# Minimum shadow bias imposed by numerical aperture and reduction

**Statement.** A reflective mask carries an absorber of height $h$. It is imaged with wafer-side numerical aperture $\mathrm{NA}$ and reduction $M$, and the illumination fills the pupil. If the incident and reflected bundles are to be separate, the chief-ray angle $\theta$ at the mask obeys

$$\sin\theta\ \ge\ \frac{\mathrm{NA}}{M},$$

and the geometric shadow bias $B$ on the wafer obeys

$$B\ \ge\ B_{\min}=\frac{2h\,\mathrm{NA}}{M\sqrt{M^2-\mathrm{NA}^2}}\ >\ B_0=\frac{2h\,\mathrm{NA}}{M^2}.$$

The value $B_{\min}$ is reached when the bundles touch. The simpler bound $B_0$ falls fourfold when $M$ doubles at fixed $h$ and $\mathrm{NA}$.

**Premises and conventions.**

- The mask is the plane $z=0$, with $z$ pointing away from the mirror. The plane of incidence is the $xz$ plane, and $\theta$ is measured from the mask normal.
- A ray has direction cosines $u$ along $x$ and $v$ along $y$. Specular reflection preserves both. The chief ray has $u=\sin\theta$, $v=0$.
- The absorber is opaque with vertical sidewalls. The mirror reflects at the plane of the absorber's base. Shadows are found by ray geometry, without diffraction.
- Lines run along $y$, perpendicular to the plane of incidence.
- The bias $B$ is the dark width minus the drawn line width, both edges together, divided by $M$. Unless an average is named, it is evaluated for the chief ray.
- Mask and wafer are in vacuum, and $M>2\,\mathrm{NA}$.

## Problem 1. The aperture on the mask side

**Claim.** The projection optics accept those reflected directions that satisfy

$$(u-\sin\theta)^2+v^2\le a^2,\qquad a=\frac{\mathrm{NA}}{M}.$$

Prove this for optics that reproduce the mask field, taken relative to the chief ray, at a scale reduced by $M$, with the chief ray normal to the wafer.

**Solution.** A reflected plane wave of wavelength $\lambda$ has the mask-plane field $\exp[2\pi i(ux+vy)/\lambda]$. Relative to the chief ray this is

$$\exp\!\left[\frac{2\pi i}{\lambda}\bigl((u-\sin\theta)x+vy\bigr)\right].$$

The wafer coordinates are $X=x/M$ and $Y=y/M$. Substituting $x=MX$ and $y=MY$ gives

$$\exp\!\left[\frac{2\pi i}{\lambda}\bigl(M(u-\sin\theta)X+MvY\bigr)\right].$$

The direction cosines at the wafer are therefore $M(u-\sin\theta)$ and $Mv$. An image inversion would change their signs and leave their squares unchanged. The wafer-side aperture admits directions for which the sum of these squares is at most $\mathrm{NA}^2$. Division by $M^2$ gives the claim.

In direction-cosine space the accepted bundle is thus a disc of radius $a$ centred on the chief ray. Fully filled illumination means that the specularly reflected source fills this same disc.

## Problem 2. Separating the two bundles

**Claim.** The incident and reflected bundles have no common interior direction if and only if $\sin\theta\ge \mathrm{NA}/M$.

**Solution.** Both bundles occupy the half-space above the mask, so they are compared as directions seen from the mask. A reflected ray leaves towards $(u,v)$. The incident ray that produced it travels with the same $(u,v)$ but downwards, so its source is seen in the direction $(-u,-v)$.

The reflected bundle is a disc of radius $a$ centred at $(\sin\theta,0)$. The incident bundle, traced back to its source, is a disc of radius $a$ centred at $(-\sin\theta,0)$. Two discs have disjoint interiors exactly when the distance between their centres is at least the sum of their radii:

$$2\sin\theta\ge 2a .$$

This is the claim. Along the $x$ axis it says that the upper end of the incident interval, $-\sin\theta+a$, must not exceed the lower end of the reflected interval, $\sin\theta-a$.

At equality the discs touch at $u=v=0$, the mask normal. Whenever the condition holds, every ray of the reflected bundle has $u\ge0$.

## Problem 3. The shadow of one absorber line

**Claim.** For a ray direction with $u\ge 0$, a line of drawn width $w$ and height $h$ darkens a strip of the mirror of width

$$w+2h\tau,\qquad \tau=\frac{u}{\sqrt{1-u^2-v^2}} .$$

For the chief ray $\tau=\tan\theta$, hence $B=2h\tan\theta/M$.

**Solution.** The third direction cosine has magnitude $\sqrt{1-u^2-v^2}$. A ray therefore moves by $\tau$ along $x$ for each unit of height. Motion along $y$ is irrelevant, because the line is uniform in that direction.

Let the absorber fill $0\le x\le w$, $0\le z\le h$, and consider the ray that meets the mirror at $x$.

1. On the way in, it is at $x-z\tau$ when its height is $z$. Between $z=h$ and $z=0$ it sweeps the interval from $x-h\tau$ to $x$. This interval meets the absorber when $0\le x\le w+h\tau$.
2. On the way out, it sweeps the interval from $x$ to $x+h\tau$. This interval meets the absorber when $-h\tau\le x\le w$.

A mirror point is dark if either passage is blocked. The union of the two ranges is

$$-h\tau\le x\le w+h\tau ,$$

with width $w+2h\tau$. One edge gains $h\tau$ from the incoming passage, and the other gains $h\tau$ from the outgoing passage.

For the chief ray, $u=\sin\theta$ and $v=0$ give $\tau=\sin\theta/\cos\theta=\tan\theta$. Subtracting $w$ and dividing by $M$ gives the stated bias.

**Consequence for correction.** A target dark width $D$ on the wafer requires $w+2h\tan\theta=MD$. The line must be drawn with width

$$w=MD-2h\tan\theta ,$$

provided that the right-hand side is positive.

## Problem 4. The minimum bias

**Claim.** Among all chief-ray angles that separate the bundles, the smallest bias is

$$B_{\min}=\frac{2h\,\mathrm{NA}}{M\sqrt{M^2-\mathrm{NA}^2}},$$

and it exceeds $B_0=2h\,\mathrm{NA}/M^2$.

**Solution.** On $0\le\theta<\pi/2$ both $\sin\theta$ and $\tan\theta$ increase with $\theta$. The smallest bias therefore belongs to the smallest permitted angle, which by Problem 2 satisfies $\sin\theta=a=\mathrm{NA}/M$. There

$$\tan\theta=\frac{a}{\sqrt{1-a^2}}=\frac{\mathrm{NA}}{\sqrt{M^2-\mathrm{NA}^2}} .$$

Insertion into $B=2h\tan\theta/M$ gives $B_{\min}$. Its ratio to the simpler bound is

$$\frac{B_{\min}}{B_0}=\frac{1}{\sqrt{1-\mathrm{NA}^2/M^2}}>1 .$$

Hence $B\ge B_0$ holds for every permitted angle, but equality is not reached for positive $h$ and $\mathrm{NA}$.

## Problem 5. Doubling the reduction

**Claim.** At fixed $h$ and $\mathrm{NA}$, replacing $M$ by $2M$ divides $B_0$ by 4 and divides $B_{\min}$ by slightly different factor,

$$\frac{B_{\min}(M)}{B_{\min}(2M)}=2\sqrt{4+\frac{3\,\mathrm{NA}^2}{M^2-\mathrm{NA}^2}}>4 .$$

If $\theta$ is also kept fixed, the bias itself is divided by 2.

**Solution.** The bound $B_0$ is proportional to $M^{-2}$, which gives the factor 4. For the attained minimum,

$$\frac{B_{\min}(M)}{B_{\min}(2M)}
=\frac{2M\sqrt{4M^2-\mathrm{NA}^2}}{M\sqrt{M^2-\mathrm{NA}^2}}
=2\sqrt{\frac{4M^2-\mathrm{NA}^2}{M^2-\mathrm{NA}^2}} .$$

Writing $4M^2-\mathrm{NA}^2=4(M^2-\mathrm{NA}^2)+3\,\mathrm{NA}^2$ gives the claimed form. The added term is positive, so the ratio exceeds 4.

At fixed $\theta$, the expression $B=2h\tan\theta/M$ contains one factor $1/M$, so it halves. The two powers of $M$ in $B_0$ thus have separate origins: one scales the mask shadow to the wafer, and the other lowers the permitted angle. The second gain requires the chief ray to be moved to a smaller angle.

## Problem 6. Averaging over the filled bundle

**Claim.** Let $\langle B\rangle$ be the mean of the ray biases $2h\tau/M$, with uniform weight over the disc of Problem 1. If the bundles are separate and $\sin\theta+a<1$, then

$$\langle B\rangle\ge\frac{2h\tan\theta}{M}\ge B_{\min}.$$

The filled bundle therefore does not average the shadow below the chief-ray minimum.

**Solution.** Separation ensures $u\ge0$ throughout the disc, so Problem 3 applies to every ray. Omitting $v^2$ from the denominator cannot increase $\tau$:

$$\tau\ge f(u),\qquad f(u)=\frac{u}{\sqrt{1-u^2}} .$$

Differentiation gives

$$f'(u)=\frac{1}{(1-u^2)^{3/2}},\qquad f''(u)=\frac{3u}{(1-u^2)^{5/2}}\ge0 .$$

The function is convex for $0\le u<1$ and lies on or above its tangent at $u=\sin\theta$:

$$f(u)\ge\tan\theta+f'(\sin\theta)\,(u-\sin\theta).$$

The disc is symmetric about its centre, so the mean of $u-\sin\theta$ is zero. Averaging gives $\langle\tau\rangle\ge\tan\theta$. Multiplication by $2h/M$ and use of Problem 4 prove the claim.

When the bundles touch, the mean reduces to a single integral. Put $u=\rho\cos\beta$ and $v=\rho\sin\beta$. The disc centred at $(a,0)$ is then $0\le\rho\le R$, with $R=2a\cos\beta$ and $-\pi/2\le\beta\le\pi/2$. Since

$$\int_0^R\frac{\rho^2\,d\rho}{\sqrt{1-\rho^2}}
=\frac{\arcsin R-R\sqrt{1-R^2}}{2},$$

division by the disc area $\pi a^2$ gives

$$\langle\tau\rangle=\frac{1}{2\pi a^2}\int_{-\pi/2}^{\pi/2}\cos\beta\,
\bigl[\arcsin R-R\sqrt{1-R^2}\bigr]\,d\beta .$$

## Problem 7. Application to a mask with a given absorber height

**Task.** An extreme-ultraviolet projection system has $\mathrm{NA}=0.33$ and $M=4$. The mask absorber is 60 nm high. Find the minimum chief-ray angle and bias, the effect of doubling $M$, and the drawn width that yields a dark line of 20 nm on the wafer. Then compare the minimum with a model design whose chief-ray angle is assumed to be 6°.

**Solution.** The mask-side aperture is

$$a=\frac{\mathrm{NA}}{M}=0.0825.$$

The minimum angle is $\theta_{\min}=\arcsin a=4.73^\circ$. At this angle the shadows widen the dark strip on the mask by

$$2h\tan\theta_{\min}=9.934\ \text{nm}.$$

Division by $M$ gives the minimum wafer bias,

$$B_{\min}=2.483\ \text{nm},$$

while the simpler bound is $B_0=2.475$ nm. The mean over the filled bundle at the touching angle, from the integral in Problem 6, is $\langle B\rangle=2.492$ nm. The three values obey $B_0<B_{\min}<\langle B\rangle$.

Doubling the reduction at fixed $\mathrm{NA}$ and $h$ gives the following comparison.

| Quantity | Reduction 4 | Reduction 8 |
|---|---:|---:|
| $\theta_{\min}$ (degrees) | 4.732 | 2.364 |
| $B_0$ (nm) | 2.475 | 0.6188 |
| $B_{\min}$ (nm) | 2.483 | 0.6193 |

The attained minimum falls by the factor 4.0103, in accordance with Problem 5.

For the target line at the original reduction and at $\theta_{\min}$, the correction of Problem 3 gives the drawn mask width

$$w=MD-2h\tan\theta_{\min}=70.07\ \text{nm}.$$

The assumed design angle satisfies the separation condition, since its sine, 0.1045, exceeds $a$. Its bias is

$$B=\frac{2h\tan\theta}{M}=3.153\ \text{nm},$$

which is 0.670 nm above the minimum. The same target line then needs a drawn width of 67.39 nm. At this fixed angle, doubling $M$ would reduce the bias to 1.577 nm, half its former value.

How does the bias fall with the reduction if the chief ray follows the minimum angle, and how if it stays at 6°? Both cases are plotted against $M$ for $\mathrm{NA}=0.33$ and an absorber height of 60 nm. The curves cross at $M=3.16$, below which the fixed angle no longer separates the bundles; above it the minimum falls faster and lies below the fixed-angle bias.

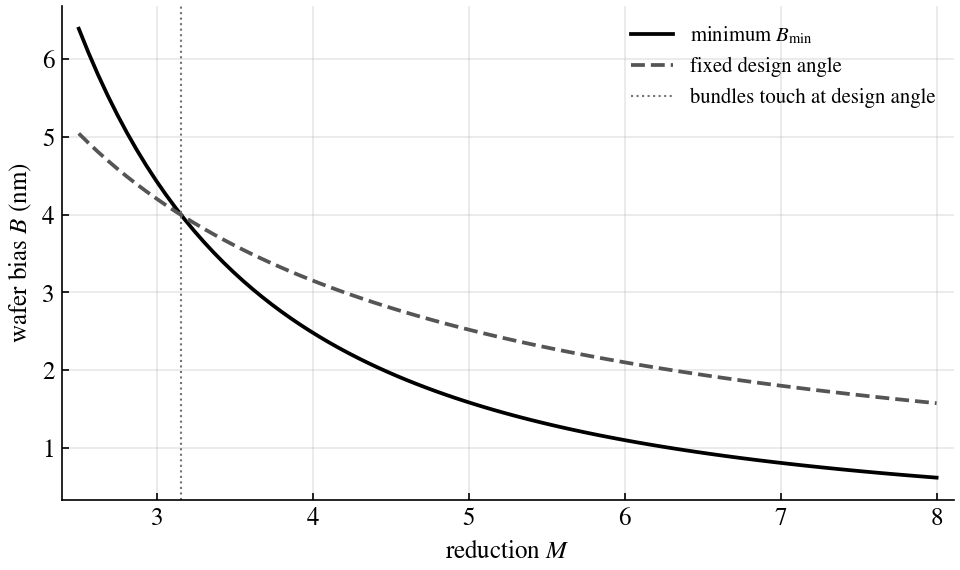

For the stated aperture, reduction and absorber height, separate filled bundles therefore impose a geometric wafer bias of at least 2.48 nm.